# The longitudinal susceptibility on the coexistence line

In an ordered state with a continuous symmetry, the order parameter can be tilted slowly in space at a cost in free energy that vanishes with the wave number of the tilt. Each tilt shortens the projection of the order parameter on the field, and a weak field suppresses the tilts. We derive from these two facts that the longitudinal susceptibility diverges as the field goes to zero, and that the longitudinal correlation function in zero field diverges at small wave number. At each prompt marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

The order parameter $\boldsymbol\phi(\mathbf x)$ is a classical real field with $n$ components in $d$ dimensions. Its component along the applied field $h$ is $\phi_L$, and the other $n-1$ components form the vector $\boldsymbol\phi_T$. The Ginzburg-Landau functional is

$$F=\int d^dx\left[\frac c2(\nabla\boldsymbol\phi)^2+\frac u4\left(\boldsymbol\phi^2-M^2\right)^2-h\phi_L\right],\tag{1}$$

where $(\nabla\boldsymbol\phi)^2$ is summed over all components and all directions of space. A configuration has the weight $e^{-F/kT}$, with $k$ the Boltzmann constant. We adopt five premises.

1. The constants $c$, $u$ and $M$ are positive and independent of $h$. At $h=0$ the functional is then smallest for a uniform field of length $M$ and arbitrary direction. The range of temperatures in which these ordered states coexist at $h=0$ is the coexistence line.
2. The number of components is $n>1$, and the dimension lies in $2<d<4$. Integrals in non-integer dimension are defined by their radial form.
3. Fluctuations have wave numbers below a cutoff $\Lambda$.
4. The volume $V$ goes to infinity first, and $h$ goes to zero from positive values afterwards.
5. Averages are expanded in powers of $kT$ at fixed $h>0$ and kept to the lowest order in which the transverse fluctuations contribute. The limit of small $h$ is taken in that term.

The quantities to be calculated are the mean order parameter $m=\langle\phi_L\rangle$, the longitudinal susceptibility $\chi_L=\partial m/\partial h$, and the connected correlation function

$$G_L(q)=\int d^dx\,e^{-i\mathbf q\cdot\mathbf x}\left[\langle\phi_L(\mathbf x)\phi_L(0)\rangle-m^2\right].\tag{2}$$

The function $G_T(q)$ is defined in the same way for one transverse component, whose mean is zero. The field enters the weight through the factor $\exp(h\int d^dx\,\phi_L/kT)$. Differentiating $m$ with respect to $h$ therefore inserts $\int d^dx\,(\phi_L-m)/kT$ into the average, which gives the sum rule

$$\chi_L=\frac{G_L(0)}{kT}.\tag{3}$$

We write $\int_{\mathbf p}$ for $\int d^dp/(2\pi)^d$. The sign $\simeq$ means that the ratio of the two sides tends to one in the stated limit.

One property of Gaussian integrals is used repeatedly. Let a real field $g$ have Fourier components $g_{\mathbf p}=\int d^dx\,e^{-i\mathbf p\cdot\mathbf x}g(\mathbf x)$ and the quadratic functional $\frac1{2V}\sum_{\mathbf p}w(p)|g_{\mathbf p}|^2$ with $w>0$. By equipartition its correlation function is $kT/w(p)$. Its free energy per volume is $\frac{kT}2\int_{\mathbf p}\ln w(p)$ plus a term independent of $w$.

## 2. Gaussian fluctuations about the minimum

The gradient term in (1) is non-negative, so the minimum is uniform, and the field term makes it point along the field. Its length $m_0$ solves

$$u\,m_0\left(m_0^2-M^2\right)=h,\tag{4}$$

on the branch where $m_0\to M$ as $h\to0$. Put $\phi_L=m_0+\sigma$ and expand (1) in $\sigma$ and $\boldsymbol\phi_T$. The linear terms cancel by (4), and the quadratic terms are

$$F_2=\frac12\int d^dx\left[c(\nabla\sigma)^2+r_L\sigma^2+c(\nabla\boldsymbol\phi_T)^2+r_T\boldsymbol\phi_T^2\right].$$

> **Predict.** The coefficients $r_L$ and $r_T$ are the curvatures of the potential along and across the field. Which of them vanishes as $h\to0$, and with what power of $h$?

Differentiating the quartic potential twice and using (4) gives

$$r_L=u\left(3m_0^2-M^2\right),\qquad r_T=u\left(m_0^2-M^2\right)=\frac h{m_0}.\tag{5}$$

The transverse curvature vanishes linearly in $h$, while $r_L$ tends to $2uM^2$. The Gaussian rule of Section 1 gives

$$G_T(q)=\frac{kT}{cq^2+r_T},\qquad G_L^{(0)}(q)=\frac{kT}{cq^2+r_L}.$$

At $h=0$ the $n-1$ transverse components have $G_T\propto q^{-2}$; they are the Goldstone modes of the broken rotational symmetry. The transverse susceptibility $\chi_T=G_T(0)/kT=m_0/h$ diverges. The longitudinal susceptibility at this stage is $1/r_L$, which tends to the finite value $1/(2uM^2)$. Since $F_2$ does not couple $\sigma$ to $\boldsymbol\phi_T$, this value contains no contribution from the transverse modes, and premise 5 requires one more step.

## 3. How a tilt changes the longitudinal component

> **Predict.** Set $h=0$ and impose a small transverse displacement $\boldsymbol\phi_T$. Which value of $\sigma$ minimises the potential? Does it depend on $u$?

At $h=0$ we have $\boldsymbol\phi^2-M^2=2M\sigma+\sigma^2+\boldsymbol\phi_T^2$. The potential vanishes when this combination does, that is, for

$$\sigma=\sqrt{M^2-\boldsymbol\phi_T^2}-M=-\frac{\boldsymbol\phi_T^2}{2M}+\dots$$

The order parameter moves on the sphere of minima, so a transverse displacement of first order brings a longitudinal displacement of second order. The leading term also follows by minimising $uM^2\sigma^2+uM\sigma\boldsymbol\phi_T^2$, which identifies the cubic term of (1) as the coupling absent from $F_2$.

The displacement does not depend on $u$. We therefore take the limit $u\to\infty$ at fixed $c$ and $M$, in which the length of $\boldsymbol\phi$ is fixed at $M$; Section 6 returns to finite $u$. Introduce a dimensionless tilt field $\boldsymbol\psi$ with $n-1$ components, to which the cutoff now applies, and the stiffness $\rho_s$:

$$\boldsymbol\phi_T=M\boldsymbol\psi,\qquad\phi_L=M\sqrt{1-\boldsymbol\psi^2},\qquad\rho_s=cM^2.$$

The gradient of $\phi_L$ is $-M(\boldsymbol\psi\cdot\nabla\boldsymbol\psi)/\sqrt{1-\boldsymbol\psi^2}$, so (1) becomes

$$F=\int d^dx\left[\frac{\rho_s}2(\nabla\boldsymbol\psi)^2+\frac{\rho_s}2\frac{(\boldsymbol\psi\cdot\nabla\boldsymbol\psi)^2}{1-\boldsymbol\psi^2}-hM\sqrt{1-\boldsymbol\psi^2}\right].$$

To order the terms, rescale $\boldsymbol\psi$ by $\sqrt{kT}$. In $F/kT$ the quadratic terms are then independent of $kT$, the quartic terms carry one factor of $kT$, and higher terms carry more. The surface element of the sphere, $(1-\boldsymbol\psi^2)^{-1/2}$ at each point, also differs from one at order $kT$. By premise 5 we keep the quadratic terms. Dropping the constant $-hMV$ leaves

$$F_0=\frac{\rho_s}2\int d^dx\left[(\nabla\boldsymbol\psi)^2+\kappa^2\boldsymbol\psi^2\right],\qquad\kappa^2=\frac{hM}{\rho_s}.\tag{6}$$

To the same order, the longitudinal component is

$$\phi_L=M\left(1-\tfrac12\boldsymbol\psi^2\right).\tag{7}$$

The components of $\boldsymbol\psi$ are independent Gaussian fields, with

$$\langle\psi_a(\mathbf x)\psi_b(0)\rangle=\delta_{ab}\,C(\mathbf x),\qquad C(\mathbf x)=\frac{kT}{\rho_s}\int_{\mathbf p}\frac{e^{i\mathbf p\cdot\mathbf x}}{p^2+\kappa^2}.\tag{8}$$

The length $1/\kappa$ is the transverse correlation length, and it grows as $h^{-1/2}$. Equations (7) and (8) reduce every longitudinal average to an average of Gaussian tilts.

## 4. The susceptibility

Averaging (7) with (8) at $\mathbf x=0$ gives the equation of state

$$m=M\left[1-\frac{(n-1)kT}{2\rho_s}J(\kappa)\right],\qquad J(\kappa)=K_d\int_0^\Lambda\frac{p^{d-1}\,dp}{p^2+\kappa^2}.\tag{9}$$

Here $K_d=2/[(4\pi)^{d/2}\Gamma(d/2)]$ is the area of the unit sphere in $d$ dimensions divided by $(2\pi)^d$, and $\Gamma$ is the gamma function.

> **Predict.** Count powers of $p$ at small $p$. For which $d$ does $J$ stay finite as $\kappa\to0$? For which $d$ does its derivative with respect to $\kappa^2$ diverge as a power of $\kappa$?

At $\kappa=0$ the integrand of $J$ is $p^{d-3}$, which is integrable at the origin for $d>2$. The derivative has the integrand $-p^{d-5}$, whose integral diverges as a power for $d<4$. The interval of premise 2 is thus the one in which $m$ stays finite while its slope diverges as a power.

Since $J(\kappa)\le J(0)$, the mean square tilt $\langle\boldsymbol\psi^2\rangle$ at any field is at most

$$\varepsilon=\frac{(n-1)kT}{\rho_s}\,\frac{K_d\Lambda^{d-2}}{d-2}.\tag{10}$$

We take $\varepsilon\ll1$ as the quantitative form of premise 5. The spontaneous order parameter is $m(0^+)=M(1-\varepsilon/2)$. Replacing $M$ by $m(0^+)$ in a fluctuation term changes that term at the next order in $kT$, so the two are interchangeable in the results below.

Now differentiate (9), using $\partial\kappa^2/\partial h=M/\rho_s$:

$$\chi_L=\frac{(n-1)kT\,M^2}{2\rho_s^2}\,I(0,\kappa),\qquad I(0,\kappa)=\int_{\mathbf p}\frac1{(p^2+\kappa^2)^2}.\tag{11}$$

The sign is positive because a larger field reduces the tilts and so lengthens the projection on the field.

> **Predict.** Substitute $p=\kappa y$ in $I(0,\kappa)$. Which power of $h$ comes out, and does the cutoff enter its coefficient?

The substitution gives

$$I(0,\kappa)=K_d\,\kappa^{d-4}\int_0^{\Lambda/\kappa}\frac{y^{d-1}\,dy}{(1+y^2)^2}.$$

For $d<4$ the integral converges at large $y$. Extending it to infinity adds to $I$ a positive amount smaller than $K_d\int_\Lambda^\infty p^{d-5}dp=K_d\Lambda^{d-4}/(4-d)$. This bound is independent of $\kappa$, so the cutoff does not enter the divergent term. With $t=y^2/(1+y^2)$ the extended integral becomes Euler's beta integral:

$$\int_0^\infty\frac{y^{d-1}\,dy}{(1+y^2)^2}=\frac12\int_0^1t^{d/2-1}(1-t)^{1-d/2}\,dt=\frac12\,\Gamma\!\left(\frac d2\right)\Gamma\!\left(2-\frac d2\right).$$

Multiplying by $K_d$ cancels $\Gamma(d/2)$. For $\kappa/\Lambda\to0$,

$$I(0,\kappa)\simeq A_d\,\kappa^{d-4},\qquad A_d=\frac{\Gamma(2-d/2)}{(4\pi)^{d/2}},\tag{12}$$

and the relation is an equality when the integral runs over all $\mathbf p$. Inserting (12) and $\kappa^2=hM/\rho_s$ into (11) gives the first result:

$$\boxed{\chi_L\simeq\frac{n-1}2\,A_d\,kT\left(\frac M{\rho_s}\right)^{d/2}h^{(d-4)/2}}\tag{13}$$

In three dimensions $\Gamma(1/2)=\sqrt\pi$ gives $A_3=1/(8\pi)$, and

$$\boxed{\chi_L\simeq\frac{(n-1)\,kT\,M^{3/2}}{16\pi\,\rho_s^{3/2}\,h^{1/2}}}\tag{14}$$

For $d=3$ the approach to this limit can be written out. With $K_3=1/(2\pi^2)$, the integral in (9) is $J=[\Lambda-\kappa\arctan(\Lambda/\kappa)]/(2\pi^2)$. Since $I(0,\kappa)=-\partial J/\partial\kappa^2$, the susceptibility (11) equals the right side of (14) multiplied by

$$W=\frac2\pi\left[\arctan\frac\Lambda\kappa-\frac{\kappa\Lambda}{\kappa^2+\Lambda^2}\right],\tag{15}$$

which tends to one as $\kappa/\Lambda\to0$.

> **Predict.** The susceptibility grows without bound. Does the change in $m$ that it produces grow without bound too?

It does not, because $h^{(d-4)/2}$ is integrable at $h=0$ for $d>2$. Integrating (14) gives

$$m(h)-m(0^+)\simeq\frac{(n-1)\,kT\,M\kappa}{8\pi\rho_s}\propto\sqrt h.\tag{16}$$

The curve $m(h)$ leaves the coexistence line with a vertical tangent, while the mean square tilt remains below $\varepsilon$.

## 5. The correlation function

By (7), the fluctuation of $\phi_L$ is $-M/2$ times the fluctuation of $\boldsymbol\psi^2$. Hence

$$\langle\phi_L(\mathbf x)\phi_L(0)\rangle-m^2=\frac{M^2}4\left[\langle\boldsymbol\psi^2(\mathbf x)\,\boldsymbol\psi^2(0)\rangle-\langle\boldsymbol\psi^2\rangle^2\right].$$

> **Predict.** Wick's theorem writes the average of four zero-mean Gaussian variables as a sum over three pairings. How many survive the subtraction, and what factor does the sum over components give?

For components $a$ and $b$ the theorem gives

$$\langle\psi_a^2(\mathbf x)\,\psi_b^2(0)\rangle=C(0)^2+2\delta_{ab}\,C(\mathbf x)^2.$$

The first pairing is removed by the subtraction. The two that connect $\mathbf x$ with the origin require $a=b$, so the sum over components gives $n-1$:

$$\langle\phi_L(\mathbf x)\phi_L(0)\rangle-m^2=\frac{n-1}2\,M^2\,C(\mathbf x)^2.$$

The Fourier transform of a product is a convolution, and therefore

$$G_L(q)=\frac{(n-1)M^2(kT)^2}{2\rho_s^2}\,I(q,\kappa),\qquad I(q,\kappa)=\int_{\mathbf p}\frac1{(p^2+\kappa^2)\left[(\mathbf p+\mathbf q)^2+\kappa^2\right]}.\tag{17}$$

At $q=0$, division by $kT$ reproduces (11). The equation of state and the correlation function thus satisfy the sum rule (3).

We evaluate $I$ for $q,\kappa\ll\Lambda$. At large $p$ the integrand falls as $p^{-4}$, so extending the integral to all $\mathbf p$ again adds a term that stays finite as $q$ and $\kappa$ go to zero. Combine the denominators with the identity

$$\frac1{XY}=\int_0^1\frac{ds}{[(1-s)X+sY]^2},$$

which holds for positive $X$ and $Y$ by direct integration. With $X=p^2+\kappa^2$ and $Y=(\mathbf p+\mathbf q)^2+\kappa^2$, completing the square gives

$$(1-s)X+sY=(\mathbf p+s\mathbf q)^2+\kappa^2+s(1-s)q^2.$$

After the shift $\mathbf p\to\mathbf p-s\mathbf q$, the integral over $\mathbf p$ is that of (12), with $\kappa^2$ replaced by $\kappa^2+s(1-s)q^2$:

$$I(q,\kappa)\simeq A_d\int_0^1ds\left[\kappa^2+s(1-s)q^2\right]^{(d-4)/2}.\tag{18}$$

> **Predict.** Set $\kappa=0$ in (18). Which power of $q$ appears, and which condition on $d$ makes the remaining integral converge?

The factor $q^{d-4}$ comes out. What remains is the beta integral of $[s(1-s)]^{d/2-2}$, which converges at both ends for $d>2$ and equals $\Gamma(d/2-1)^2/\Gamma(d-2)$. On the coexistence line, for $q/\Lambda\to0$, we obtain the second result:

$$\boxed{G_L(q)\simeq\frac{n-1}2\,A_d\,\frac{\Gamma(d/2-1)^2}{\Gamma(d-2)}\,\frac{M^2(kT)^2}{\rho_s^2}\,q^{d-4}}\tag{19}$$

In three dimensions the ratio of gamma functions is $\pi$, so $I(q,0)\simeq1/(8q)$ and

$$\boxed{G_L(q)\simeq\frac{(n-1)\,M^2(kT)^2}{16\,\rho_s^2\,q}}\tag{20}$$

> **Predict.** Equation (20) holds at zero field and (14) at zero wave number. At what wave number, in terms of $\kappa$, does one behaviour give way to the other?

For $d=3$, put $s=(1+v)/2$ in (18), so that $s(1-s)=(1-v^2)/4$. The integrand is even in $v$. We need the elementary integral

$$\int_0^1\frac{dv}{\sqrt{\kappa^2+b^2(1-v^2)}}=\frac1b\arcsin\frac b{\sqrt{\kappa^2+b^2}}=\frac1b\arctan\frac b\kappa,\tag{21}$$

valid for $b>0$. With $b=q/2$ it gives $I\simeq\arctan(q/2\kappa)/(4\pi q)$, and (17) becomes

$$G_L(q)\simeq\frac{(n-1)M^2(kT)^2}{8\pi\rho_s^2\,q}\arctan\frac q{2\kappa}.\tag{22}$$

For $q\gg2\kappa$ the arctangent tends to $\pi/2$ and we recover (20). For $q\ll2\kappa$ it tends to $q/2\kappa$ and we recover $kT$ times (14). The crossover lies at $q$ of order $2\kappa$.

The longitudinal divergence is weaker than the transverse one. At $h=0$, equation (8) gives $G_T=M^2kT/(\rho_sq^2)$, so in three dimensions $G_L/G_T\simeq(n-1)kT\,q/(16\rho_s)$, which vanishes as $q\to0$.

## 6. Letting the length fluctuate

> **Predict.** At finite $u$ the length of the order parameter fluctuates as well. Does this change the coefficient in (13)?

Return to $F_2$ of Section 2. By the Gaussian rule, the free energy per volume to first order in $kT$ is

$$f=f_0(h)+\frac{kT}2\int_{\mathbf p}\left[\ln(cp^2+r_L)+(n-1)\ln(cp^2+r_T)\right],$$

up to a term independent of $h$. Here $f_0$ is the minimum of $F/V$. The susceptibility is $\chi_L=-\partial^2f/\partial h^2$, and $f_0$ contributes $dm_0/dh=1/r_L$ to it. With primes denoting derivatives with respect to $h$, each component with curvature $r$ contributes

$$\frac{kT}2\int_{\mathbf p}\left[\frac{r'^2}{(cp^2+r)^2}-\frac{r''}{cp^2+r}\right].$$

By (4), $dh/dm_0=r_L$, which is positive at $h=0$. The implicit function theorem then makes $m_0$, $r_L$ and $r_T$ smooth functions of $h$ with finite derivatives there.

Both longitudinal terms stay finite as $h\to0$, because $r_L$ stays positive. The transverse term containing $r_T''$ stays finite because $d>2$. The remaining term is

$$\frac{(n-1)kT}2\,\frac{r_T'^2}{c^2}\,I\!\left(0,\sqrt{r_T/c}\right).$$

As $h\to0$, equation (5) gives $r_T'\to1/M$ and $r_T/c\simeq h/(cM)=\kappa^2$. Since $1/(cM)^2=M^2/\rho_s^2$, this term has the same divergent part as (11). At first order in $kT$, equations (13) and (14) therefore hold for every $u>0$ under premises 1 to 5. Equations (19), (20) and (22) rest on the same premises together with the fixed length.

## 7. A ferromagnet and its magnetostatic energy

For a ferromagnet take $n=d=3$ and SI units. The field $\boldsymbol\phi$ is the magnetisation, of fixed length $M$, and $h=\mu_0H$. Let the sample be a long needle along the field, so that the uniform magnetisation produces no demagnetising field and $H$ is the internal field. The dimensionless susceptibility is $\partial m/\partial H=\mu_0\chi_L$.

The functional (1) contains no magnetostatic energy, so we now add it. A magnetisation wave $\boldsymbol\phi_{\mathbf p}$ creates a field $\mathbf H_m$ that obeys $\nabla\times\mathbf H_m=0$ and $\nabla\cdot(\mathbf H_m+\boldsymbol\phi)=0$. With $\hat{\mathbf p}=\mathbf p/p$, the solution has Fourier components $-\hat{\mathbf p}\,(\hat{\mathbf p}\cdot\boldsymbol\phi_{\mathbf p})$, and its energy is

$$F_m=\frac{\mu_0}{2V}\sum_{\mathbf p\ne0}\left|\hat{\mathbf p}\cdot\boldsymbol\phi_{\mathbf p}\right|^2.$$

> **Predict.** There are two tilt components for each $\mathbf p$. How many does $F_m$ affect, and what happens to the coefficient of $h^{-1/2}$?

Let $\theta$ be the angle between $\mathbf p$ and the applied field. Resolve the tilt into a component $\psi_1$ perpendicular to $\mathbf p$ and a component $\psi_2$ along the projection of $\mathbf p$ on the transverse plane. To first order in the tilt, $\hat{\mathbf p}\cdot\boldsymbol\phi_{\mathbf p}=M\sin\theta\,\psi_{2,\mathbf p}$. The longitudinal part of $\boldsymbol\phi_{\mathbf p}$ is of second order and adds cubic and quartic terms, which premise 5 drops.

The component $\psi_1$ thus keeps the weight $w=\rho_s(p^2+\kappa^2)$, while $\psi_2$ has

$$w=\rho_s\left(p^2+\kappa^2+\kappa_m^2\sin^2\theta\right),\qquad\kappa_m^2=\frac{\mu_0M^2}{\rho_s}.$$

The steps from (9) to (11) apply to each component separately, so $\chi_L=\chi_1+\chi_2$. The part $\chi_1$ is (11) with $n-1$ replaced by one. The part $\chi_2$ has the same prefactor, and its integral $I_2$ has $\kappa^2+\kappa_m^2\sin^2\theta$ in place of $\kappa^2$.

The integrand of $I_2$ is positive, so removing the cutoff gives an upper bound. At fixed $\theta$ the radial integral is that of (12). The average over $v=\cos\theta$ is (21) with $b=\kappa_m$:

$$I_2<\frac1{8\pi}\int_0^1\frac{dv}{\sqrt{\kappa^2+\kappa_m^2(1-v^2)}}=\frac{\arctan(\kappa_m/\kappa)}{8\pi\kappa_m}<\frac1{16\kappa_m}.$$

It follows that

$$\chi_1\simeq\frac{kT\,M^{3/2}}{16\pi\rho_s^{3/2}h^{1/2}},\qquad0<\chi_2<\frac{kT\,M^2}{32\rho_s^2\kappa_m}.\tag{23}$$

The bound on $\chi_2$ is independent of the field. At this order the magnetostatic energy leaves the exponent unchanged and halves the coefficient given by (14) for $n=3$.

## 8. Numerical illustration: a model of EuS in small internal fields

We use two compiled values for EuS in the rock-salt structure: the room-temperature lattice constant $a$ = 5.97 Å (listed by Sci. Rep.) and the Curie temperature $T_C$ = 16.6 K (listed by arXiv:1003.2039). The temperature of the illustration is $T$ = 8 K.

The model is a ferromagnet with $n=d=3$, a magnetisation of fixed length and no crystal anisotropy, and it keeps the room-temperature lattice constant at $T$. It has three assumed parameters:

- an ordered moment $\mu$ of 6 Bohr magnetons per Eu atom at this temperature;
- a stiffness given by $\rho_sa/(kT_C)$ = 0.6;
- a cutoff given by $\Lambda a$ = 1.

The numbers below rest on these assumptions and are results of the model.

The cubic cell of rock salt contains four formula units, so $M=4\mu/a^3$ = 1.05 × 10⁶ A/m. The stiffness is $\rho_s$ = 2.30 × 10⁻¹³ J/m. For $n=d=3$, equation (10) reads $\varepsilon=kT\Lambda/(\pi^2\rho_s)$ and gives 0.0814. At the largest field used below, $\kappa/\Lambda$ = 0.0805. Both small parameters are below a tenth.

> **Predict.** The field is multiplied by four from each row of the table to the next. By what factor do $1/\kappa$ and the leading term of $\chi_L$ change?

Both vary as $h^{-1/2}$, so both are halved.

| $\mu_0H$ (mT) | $1/\kappa$ (nm) | $\mu_0\chi_L$ from (14) | cutoff factor $W$ from (15) | $\mu_0\chi_1$ from (23) |
|---|---|---|---|---|
| 0.25 | 29.7 | 3.38 | 0.974 | 1.69 |
| 1 | 14.8 | 1.69 | 0.949 | 0.845 |
| 4 | 7.42 | 0.845 | 0.898 | 0.423 |

The third column is the leading term without magnetostatic energy, and the last column is the leading term with it. Multiplying either by $W$ restores the finite cutoff. The component stiffened by the magnetostatic energy has $1/\kappa_m$ = 0.409 nm and adds less than 0.0366 to $\mu_0\chi_L$ at any field. This bound is below a tenth of each entry in the last column.

For the model without magnetostatic energy, take the wave number $q$ = 0.1 nm⁻¹, for which $q/\Lambda$ = 0.0597. On the coexistence line, (20) gives $\mu_0G_L/kT$ = 3.58. An internal field of $\mu_0H$ = 1 mT lowers this to 1.45 by (22), and at that field the same expression rises to 1.69 as $q\to0$, in agreement with the sum rule (3).

How does a weak field cut off the divergence of $G_L$ at small wave number? The figure shows $\mu_0G_L/kT$ at $T$ = 8 K, without magnetostatic energy or cutoff corrections, from (20) on the coexistence line and from (22) at the three fields of the table. Each curve in a field approaches the $1/q$ line for $q\gg2\kappa$ (the mark is at $2\kappa$ = 0.135 nm⁻¹, for 1 mT) and levels off for $q\ll2\kappa$ at the value $\mu_0\chi_L$ from (14), which doubles each time the field is divided by four.

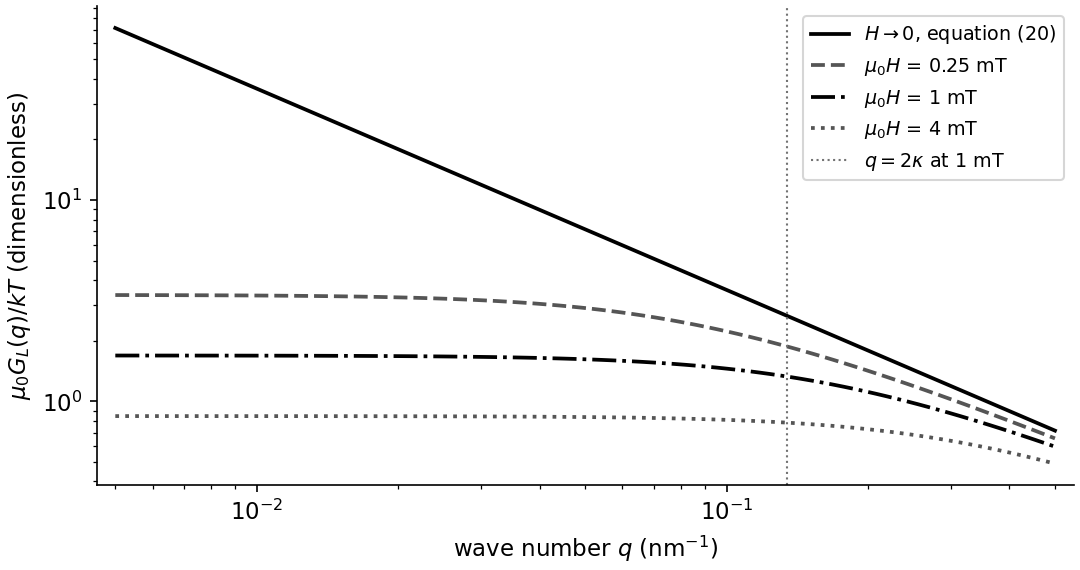

By (16), that field raises the magnetisation of this model by 0.257 percent of $M$. A field four times smaller produces half that rise and twice the slope $\partial m/\partial H$.